Dear colleague,

At one value of its interaction parameter, the charge sector of a half-filled chain is a gas of free fermions with a mass. I construct these fermions below, by the change of variables known as Luther–Emery refermionisation, and use them to give you the Mott gap and the density of carriers as a function of the chemical potential.

## 1. Premises

Take a chain of spin-1/2 electrons with lattice spacing $d$. At half filling there is one electron per site, and the Fermi wave number is $k_F=\pi/(2d)$. Then $4k_F=2\pi/d$ is a reciprocal lattice vector, so an umklapp collision, which carries two electrons from one Fermi point to the other, conserves crystal momentum.

I assume that the charge is described by two Hermitian fields $\phi(x)$ and $\theta(x)$. Each commutes with itself at different points, and

$$[\phi(x),\theta(y)]=\frac{i\pi}{2}\,\mathrm{sgn}(y-x). \tag{1}$$

Differentiating with respect to $y$ shows that $\Pi=\partial_x\theta/\pi$ obeys $[\phi(x),\Pi(y)]=i\delta(x-y)$. The density of electrons in excess of half filling, summed over spin, and their number are

$$\rho=-\frac{\sqrt2}{\pi}\,\partial_x\phi,\qquad N=\int\rho\,dx. \tag{2}$$

The model is the sine-Gordon Hamiltonian $H=H_0+H_g$, with

$$H_0=\frac{\hbar u}{2\pi}\int\Big[K(\partial_x\theta)^2+\frac1K(\partial_x\phi)^2\Big]dx,\qquad H_g=\frac{2g}{(2\pi a)^2}\int\cos(\sqrt8\,\phi)\,dx. \tag{3}$$

Here $u>0$ is the charge velocity, $K>0$ is the dimensionless Luttinger parameter, $g$ is the umklapp amplitude (an energy times a length), and $a$ is a short length. The remaining premises are these.

- The spin degrees of freedom are decoupled from the charge and add nothing to the energy needed to change $N$.
- Doping enters through a term $-\mu N$, with the chemical potential $\mu$ measured from its particle–hole symmetric value. The parameters $u$, $K$ and $g$ do not depend on $\mu$.
- The temperature is zero and the length $L$ of the chain tends to infinity. Boundary terms and additive constants in the energy are dropped.
- Products of fields at one point are defined by multiplying each Fourier component of wave number $q$ by $e^{-a|q|/2}$. The value of $g$ refers to this convention. At the value of $K$ selected below, I take the continuum limit $a\to0$ with $g/a$ fixed.

Neighbouring minima of the cosine in (3) lie $2\pi/\sqrt8=\pi/\sqrt2$ apart in $\phi$. By (2), a step of $\phi$ down to the next minimum carries $N=1$, and a step up carries $N=-1$. I call these steps the soliton and the antisoliton.

## 2. The value of $K$ at which the cosine can be a fermion bilinear

In Fourier components, $H_0$ is a sum of oscillators,

$$H_0=\frac12\sum_q\big(A|\Pi_q|^2+B_q|\phi_q|^2\big),\qquad A=\pi\hbar uK,\quad B_q=\frac{\hbar uq^2}{\pi K}.$$

Each oscillator has the energy quantum $\sqrt{AB_q}=\hbar u|q|$ and the ground-state variance $\langle|\phi_q|^2\rangle=\frac12\sqrt{A/B_q}=\pi K/(2|q|)$. Angular brackets denote averages in the ground state of $H_0$ throughout.

The correlation functions follow from one integral,

$$J(x)=\int_0^\infty\frac{dq}{q}\,e^{-aq}\big(e^{iqx}-1\big)=\ln\frac{a}{a-ix}. \tag{4}$$

To verify it, note that both sides vanish at $x=0$ and have the derivative $i/(a-ix)$. Its real part is $-\frac12\ln(1+x^2/a^2)$, and its imaginary part is $\arctan(x/a)$. Summing over the oscillators gives

$$\big\langle[\phi(x)-\phi(0)]^2\big\rangle=\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,2(1-\cos qx)\,\frac{\pi K}{2|q|}\,e^{-a|q|}=\frac K2\ln\Big(1+\frac{x^2}{a^2}\Big).$$

The ground state is Gaussian, so $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$ for any $X$ linear in the fields. With $X=\sqrt8\,[\phi(x)-\phi(0)]$ this yields

$$\big\langle e^{i\sqrt8\phi(x)}e^{-i\sqrt8\phi(0)}\big\rangle=\Big[\frac{a^4}{(a^2+x^2)^2}\Big]^{K}. \tag{5}$$

Now compare a branch of free fermions with energy $r\hbar uk$, where $r=+1$ labels right movers and $r=-1$ left movers. Its empty states have $rk>0$. With the damping factor $e^{-a|k|}$, its propagator is

$$\langle\psi_r(x)\psi_r^\dagger(0)\rangle=\int_0^\infty\frac{dk}{2\pi}\,e^{irkx-ak}=\frac{1}{2\pi(a-irx)}. \tag{6}$$

By Wick's theorem, the correlation function of $\psi_+^\dagger\psi_-$ is a product of two such propagators and decays as $x^{-2}$. The function (5) decays as $(x^{-4})^{K}$. For the cosine to be such a bilinear we therefore need $K=1/2$. The next three sections show that this condition is also sufficient.

## 3. Rescaling and chiral fields

Define

$$\Phi=\sqrt2\,\phi,\qquad\Theta=\theta/\sqrt2.$$

The two factors cancel in (1), so $\Phi$ and $\Theta$ have the same commutator as $\phi$ and $\theta$. The rescaling leaves wave numbers unchanged, and hence also $a$. The cosine becomes $\cos2\Phi$, and the density becomes $\rho=-\partial_x\Phi/\pi$.

Next introduce $\chi_r=\Theta-r\Phi$, so that $\Theta=(\chi_++\chi_-)/2$ and $\Phi=(\chi_--\chi_+)/2$. Equation (1) gives

$$[\chi_r(x),\chi_r(y)]=i\pi r\,\mathrm{sgn}(x-y),\qquad[\chi_+(x),\chi_-(y)]=0. \tag{7}$$

Writing a prime for $\partial_x$ and substituting in (3), we find

$$H_0=\frac{\hbar u}{4\pi K}\int\Big[\Big(K^2+\frac14\Big)\big(\chi_+'^2+\chi_-'^2\big)+2\Big(K^2-\frac14\Big)\chi_+'\chi_-'\Big]dx.$$

The term that couples the two fields vanishes when $K^2=1/4$. From here on I set $K=1/2$, which leaves

$$H_0=\frac{\hbar u}{4\pi}\sum_r\int\chi_r'^2\,dx,\qquad\rho=\sum_r\frac{r\chi_r'}{2\pi}. \tag{8}$$

Expand each field in boson operators with $[b_{rq},b^\dagger_{r'q'}]=\delta_{rr'}\delta(q-q')$:

$$\chi_r(x)=\int_0^\infty\frac{dq}{\sqrt q}\,e^{-aq/2}\big(b_{rq}e^{irqx}+b_{rq}^\dagger e^{-irqx}\big).$$

By (4), this expansion has the commutator $[\chi_r(x),\chi_r(y)]=2ir\arctan[(x-y)/a]$, which tends to (7) as $a\to0$. In the same limit it turns (8) into $H_0=\sum_r\int_0^\infty\hbar uq\,b_{rq}^\dagger b_{rq}\,dq$. The ground state of $H_0$ is thus the vacuum of the $b_{rq}$, and in it

$$\langle\chi_r(x)\chi_r(y)-\chi_r(y)^2\rangle=\ln\frac{a}{a-ir(x-y)}. \tag{9}$$

## 4. The fermions

Let $\eta_+$ and $\eta_-$ be two constant Hermitian operators, called Klein factors, that square to one, anticommute with each other and commute with the boson fields. Define

$$\psi_+(x)=\frac{\eta_+\,e^{i\chi_+(x)}}{\sqrt{2\pi a}},\qquad\psi_-(x)=\frac{i\eta_-\,e^{i\chi_-(x)}}{\sqrt{2\pi a}}. \tag{10}$$

To show that these are fermion fields, I use two forms of the Baker–Campbell–Hausdorff formula. They hold for operators $X$ and $Y$ that are linear in $b$ and $b^\dagger$:

$$e^Xe^Y=e^Ye^X\,e^{[X,Y]},\qquad e^Xe^Y={:}e^{X+Y}{:}\;e^{\langle XY+X^2/2+Y^2/2\rangle}.$$

The colons place every $b^\dagger$ to the left of every $b$.

Fields on different branches anticommute because the Klein factors anticommute while $\chi_+$ and $\chi_-$ commute. On one branch, at $x\ne y$, the first formula and (7) give the exchange factor $e^{-i\pi r\,\mathrm{sgn}(x-y)}=-1$. Hence $\psi_r(x)$ anticommutes with $\psi_r(y)$.

For a field and its adjoint, the second formula and (9) give

$$\psi_r(x)\psi_r^\dagger(y)=\frac{{:}e^{i[\chi_r(x)-\chi_r(y)]}{:}}{2\pi[a-ir(x-y)]},\qquad\psi_r^\dagger(y)\psi_r(x)=\frac{{:}e^{i[\chi_r(x)-\chi_r(y)]}{:}}{2\pi[a+ir(x-y)]}. \tag{11}$$

A normal-ordered exponential has the average 1, so the first of these reproduces the free propagator (6). Their sum is the normal-ordered exponential multiplied by

$$\frac1\pi\,\frac{a}{a^2+(x-y)^2}.$$

This Lorentzian has unit area and tends to $\delta(x-y)$ as $a\to0$, and the exponential equals 1 at $x=y$. Therefore

$$\{\psi_r(x),\psi_r^\dagger(y)\}=\delta(x-y),$$

which also confirms the normalisation in (10). For branches with an unbounded linear dispersion, the bosonisation theorem states that the oscillator states, taken for all fermion numbers, span the fermion Fock space. We may therefore compute the spectrum in either description.

The new particles are the solitons of Section 1. The commutator of $\Phi$ with $\chi_r$ is a number, so (1) and (10) give

$$[\Phi(y),\psi_r^\dagger(x)]=\frac\pi2\,\mathrm{sgn}(x-y)\,\psi_r^\dagger(x).$$

Thus $\psi_r^\dagger(x)$ raises $\Phi$ by $\pi/2$ to the left of $x$ and lowers it by $\pi/2$ to the right. This is a downward step of $\pi$ in $\Phi$, or of $\pi/\sqrt2$ in $\phi$. Each fermion carries the charge of one electron, and it carries no spin because it is built from the charge fields alone.

## 5. The Hamiltonian in terms of the fermions

**Density and kinetic energy.** In the second product of (11), place the two operators at $x\mp s/2$ and let $a\to0$ at fixed $s$. The difference of the fields is $s\chi_r'+O(s^3)$, so expanding the exponential gives

$$\psi_r^\dagger(x-\tfrac s2)\,\psi_r(x+\tfrac s2)=\frac{1}{2\pi irs}+\frac{r\chi_r'}{2\pi}+\frac{irs}{4\pi}\,{:}\chi_r'^2{:}+O(s^2).$$

The first term is the ground-state average. For fermion bilinears, let colons mean that this average has been subtracted. The Taylor expansion of the subtracted left side is

$${:}\psi_r^\dagger\psi_r{:}+\frac s2\,{:}\big(\psi_r^\dagger\psi_r'-\psi_r'^\dagger\psi_r\big){:}+O(s^2).$$

Compare equal powers of $s$, and integrate the terms of first order over $x$, using one integration by parts. The result is

$${:}\psi_r^\dagger\psi_r{:}=\frac{r\chi_r'}{2\pi},\qquad-ir\int{:}\psi_r^\dagger\psi_r'{:}\,dx=\frac1{4\pi}\int{:}\chi_r'^2{:}\,dx. \tag{12}$$

The right sides are the expressions in (8). Hence $N$ is the number of fermions counted from the ground state of $H_0$, and $H_0$ is their kinetic energy with dispersion $r\hbar uk$.

**The cosine.** Since $\chi_+$ and $\chi_-$ commute and $\chi_--\chi_+=2\Phi$, the definition (10) gives

$$\psi_+^\dagger\psi_-=\frac{P\,e^{2i\Phi}}{2\pi a},\qquad P=i\eta_+\eta_-.$$

The operator $P$ is Hermitian and squares to one. It commutes with the boson fields and with every fermion bilinear, so it can be replaced by an eigenvalue $\pm1$. Adding the adjoint gives $\cos2\Phi=\pi aP(\psi_+^\dagger\psi_-+\psi_-^\dagger\psi_+)$, and therefore

$$H_g=\frac{Pg}{2\pi a}\int\big(\psi_+^\dagger\psi_-+\psi_-^\dagger\psi_+\big)dx.$$

The substitution $\psi_-\to-\psi_-$ reverses the sign of this term and preserves the anticommutators, $H_0$ and $N$. The sign of $Pg$ thus has no effect on the spectrum, and I choose it positive. Collecting the terms, we have

$$H=\int\Big[-i\hbar u\,{:}\big(\psi_+^\dagger\partial_x\psi_+-\psi_-^\dagger\partial_x\psi_-\big){:}+\Delta\big(\psi_+^\dagger\psi_-+\psi_-^\dagger\psi_+\big)\Big]dx,\qquad\Delta=\frac{|g|}{2\pi a}. \tag{13}$$

This Hamiltonian is quadratic: the umklapp cosine has become a mass term. The energy $\Delta$ stays finite in the continuum limit, which is taken at fixed $g/a$.

**A check of the coefficient.** Let $W(x)$ be the energy density of $H_g$, and compute $\langle W(x)W(0)\rangle$ in both descriptions. In the boson description, write each cosine as two exponentials. The products with equal signs in the exponents average to zero, because the variance of $\phi(x)+\phi(0)$ diverges at small $q$. The other two are given by (5) with $K=1/2$. In the fermion description, Wick's theorem gives two equal terms, each a product of propagators (6) with opposite $r$. The two results are

$$\frac{2g^2}{(2\pi)^4a^2\,(a^2+x^2)}\qquad\text{and}\qquad\frac{2\Delta^2}{(2\pi)^2\,(a^2+x^2)}.$$

They agree at every $x$ for the value of $\Delta$ in (13).

## 6. The spectrum and the Mott gap

Insert $\psi_r(x)=L^{-1/2}\sum_kc_{rk}e^{ikx}$ into (13). Different wave numbers decouple, and the pair $(c_{+k},c_{-k})$ has the Hamiltonian matrix

$$h(k)=\begin{pmatrix}\hbar uk&\Delta\\ \Delta&-\hbar uk\end{pmatrix}.$$

Its trace is zero, and its square is $(\hbar^2u^2k^2+\Delta^2)$ times the unit matrix. Its eigenvalues are therefore

$$E_\pm(k)=\pm E(k),\qquad E(k)=\sqrt{\hbar^2u^2k^2+\Delta^2}. \tag{14}$$

The transformation that diagonalises $h(k)$ is unitary, so the modes of the two bands are again independent fermions.

For $|\mu|<\Delta$, the ground state of $H-\mu N$ has the lower band full and the upper band empty. It contains one fermion for each $k$, as does the ground state of $H_0$, so $N=0$ and the chain is half filled. The least energy needed to add one charge is $\Delta$, and the least energy needed to remove one is also $\Delta$. With $\mathcal E(N)$ the lowest energy at given $N$, the Mott gap is

$$\mathcal E(1)+\mathcal E(-1)-2\mathcal E(0)=2\Delta=\frac{|g|}{\pi a}. \tag{15}$$

Near the bottom of the upper band, $E(k)=\Delta+\hbar^2k^2/(2m^*)+O(k^4)$, with the soliton mass $m^*=\Delta/u^2$.

## 7. Doping

For $\mu>\Delta$, the states of the upper band with $|k|<k_0$ are filled, where $E(k_0)=\mu$. Each $k$ holds one fermion in this band, and the allowed wave numbers are $2\pi/L$ apart. The excess density is therefore $n=N/L=k_0/\pi$. For $\mu<-\Delta$, the same counting applies to holes in the lower band. Solving (14) for $k_0$ gives

$$n(\mu)=\begin{cases}0,&|\mu|\le\Delta,\\[4pt]\mathrm{sgn}(\mu)\,\dfrac{\sqrt{\mu^2-\Delta^2}}{\pi\hbar u},&|\mu|>\Delta.\end{cases} \tag{16}$$

On the doped side this reads $\mu^2=\Delta^2+(\pi\hbar un)^2$. If you plot $\mu^2$ against $n^2$, the model gives a straight line whose intercept fixes $\Delta$ and whose slope fixes $u$.

By (2), the mean slope of $\phi$ is $-\pi n/\sqrt2$. Inside the gap this slope is zero, and the density is locked at one electron per site: this is the commensurate phase. Outside the gap, $\phi$ advances on average by one period of the cosine over the length $1/|n|$, which varies continuously with $\mu$: this is the incommensurate phase. The transitions between them lie at $\mu=\pm\Delta$.

To find the behaviour at the upper transition, put $\epsilon=\mu-\Delta>0$. Since $\mu^2-\Delta^2=2\Delta\epsilon+\epsilon^2$, equation (16) factorises as

$$n=n_0\sqrt{1+\frac{\epsilon}{2\Delta}},\qquad n_0=\frac{\sqrt{2\Delta\,(\mu-\Delta)}}{\pi\hbar u}. \tag{17}$$

The soliton density thus starts as the square root of $\mu-\Delta$. The inequality $\sqrt{1+z}\le1+z/2$ for $z\ge0$ bounds the correction: $1\le n/n_0\le1+\epsilon/(4\Delta)$. The leading law can also be written $\epsilon=\hbar^2(\pi n_0)^2/(2m^*)$, which is the Fermi energy of spinless fermions in a parabolic band. The exponent $1/2$ therefore follows from the exclusion principle and the quadratic minimum of (14).

Differentiating (14) and (16) gives the velocity $v$ at the new Fermi points and the compressibility $\kappa$. For $\mu>\Delta$,

$$v=\frac1\hbar\frac{dE}{dk}\Big|_{k_0}=u\,\frac{\sqrt{\mu^2-\Delta^2}}{\mu},\qquad\kappa=\frac{dn}{d\mu}=\frac{\mu}{\pi\hbar u\sqrt{\mu^2-\Delta^2}}=\frac1{\pi\hbar v}. \tag{18}$$

The compressibility is zero inside the gap. As $\epsilon\to0$ from above, it diverges as $\sqrt{\Delta/(2\epsilon)}/(\pi\hbar u)$, while $v$ tends to zero. For $\mu/\Delta\to\infty$, the velocity tends to $u$ and the compressibility to $1/(\pi\hbar u)$.

You can check the last limit without fermions. By (2) and (3), a uniform density $n$ costs the energy $\frac14\pi\hbar un^2/K$ per unit length in $H_0$. The inverse of its second derivative is $\kappa=\frac{2}{\pi\hbar u}K$, which equals $1/(\pi\hbar u)$ at $K=1/2$.

Equations (13) to (18) rest on the Hamiltonian (3) with $K=1/2$, decoupled spin, parameters independent of doping, zero temperature, an infinite chain and the continuum limit at fixed $g/a$.

## 8. A doped Mott chain in numbers

Consider a model chain with $K=1/2$ and the following assumed parameters: a lattice spacing $d$ of 0.4 nm, a charge velocity $u$ of 2.0 × 10⁵ m/s, an umklapp amplitude $g$ of 50 meV nm and a length $a$ of 0.4 nm. The last two enter the continuum formulas through their ratio. All the results below belong to this model.

Equation (13) gives $\Delta$ = 19.9 meV, so the Mott gap (15) is 39.8 meV. The soliton mass is 0.0875 electron masses, and $\hbar u$ is 132 meV nm.

Let $\nu=nd$ be the number of added electrons per site. For each $\nu$, equation (16) gives $\mu$, equation (18) gives $v$ and the compressibility per site $\kappa d$, and equation (17) gives the square-root estimate $n_0$.

| $\nu$ (%) | $\mu-\Delta$ (meV) | $v/u$ | $\kappa d$ (1/eV) | $n_0/n$ |
|---|---|---|---|---|
| 0.25 | 0.167 | 0.129 | 7.51 | 0.998 |
| 0.5 | 0.661 | 0.251 | 3.85 | 0.992 |
| 2 | 8.80 | 0.721 | 1.34 | 0.905 |
| 4 | 26.0 | 0.901 | 1.07 | 0.778 |

A pure square-root law would quadruple $\mu-\Delta$ whenever the doping doubles. Between the first two rows the factor is 3.95, and in both rows $n_0$ lies within 1% of $n$. Between the last two rows the factor is 2.95. In the last row $\mu-\Delta$ exceeds $\Delta$, and the compressibility per site has fallen to 1.07 per eV, against 0.967 per eV for the same chain without umklapp scattering.

The plot below shows the doping $\nu=nd$ from (16) against $\mu$ for this chain, with $\Delta$ = 19.9 meV and $\hbar u$ = 132 meV nm, and with the rows of the table as points. The density stays locked at half filling across the Mott gap of 39.8 meV, and it leaves each edge with infinite slope along the square-root law $n_0$ of (17), which I have mirrored for holes. Farther out, $|n|$ rises above that law and approaches from below the line $|n|=|\mu|/(\pi\hbar u)$ of the chain without umklapp scattering.

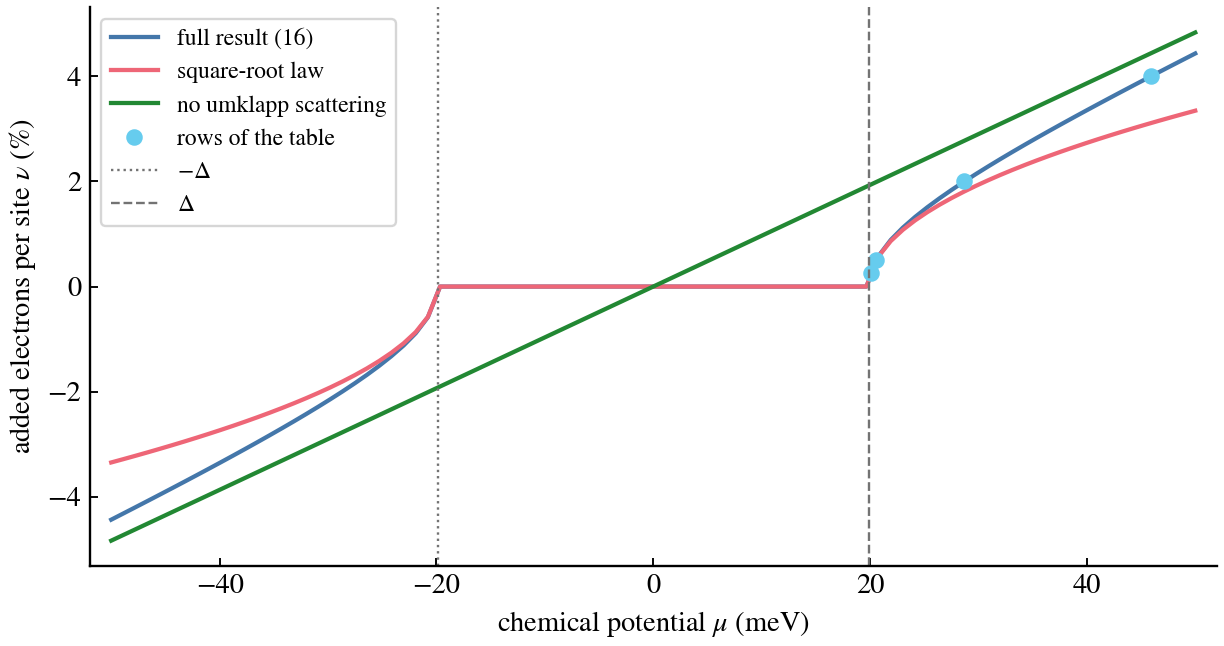

